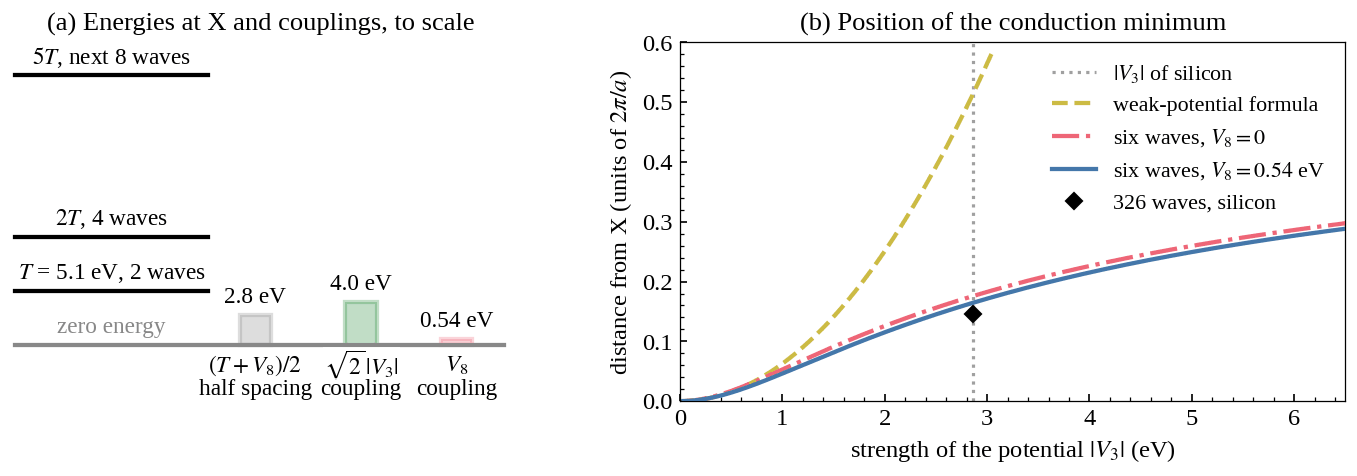

In a nearly free electron metal, the lattice potential is a small correction to plane waves. Silicon's conduction minimum, on the line from the zone centre to the zone-boundary point X, shows how much of that picture survives when the potential is strong.

One rule carries over. With the six lowest plane waves, the distance of the minimum from X, in units of $2\pi/a$ ($a$ is the lattice constant), equals the share of the lower-energy free wave mixed into the state. Only two levels mix, so in the upper one this share can't exceed one half.

What changes is the size of the mixing. Perturbation theory needs a coupling well below half the level spacing; compare the green and grey bars in (a). The consequence is on the dotted line in (b), at silicon's $|V_3|$, the main Fourier component of the potential. There the dashed weak-potential curve has already reached the ceiling of one half, about three times the height of the blue curve.

The scaling changes too. In the weak limit, doubling $|V_3|$ quadruples the distance. Read the blue curve at 2 and at 4 eV: the distance only about doubles. Mixing saturates, and the two levels move apart as the minimum leaves X. The quadratic law is good only below roughly 0.5 eV, far from silicon.

Two other effects are corrections. The component $V_8$ widens the spacing by about a tenth of $T$, the free-electron energy at X, and lowers the salmon curve to the blue one. The waves from $5T$ upwards take the blue curve to the black diamond, a converged calculation with the same fitted local pseudopotential. On the dotted line, the distant waves make the larger step of the two, yet both are over ten times smaller than the error of the weak-potential formula. Only below about 0.7 eV, where the dashed curve runs between the salmon and blue ones, does $V_8$ matter more than that error.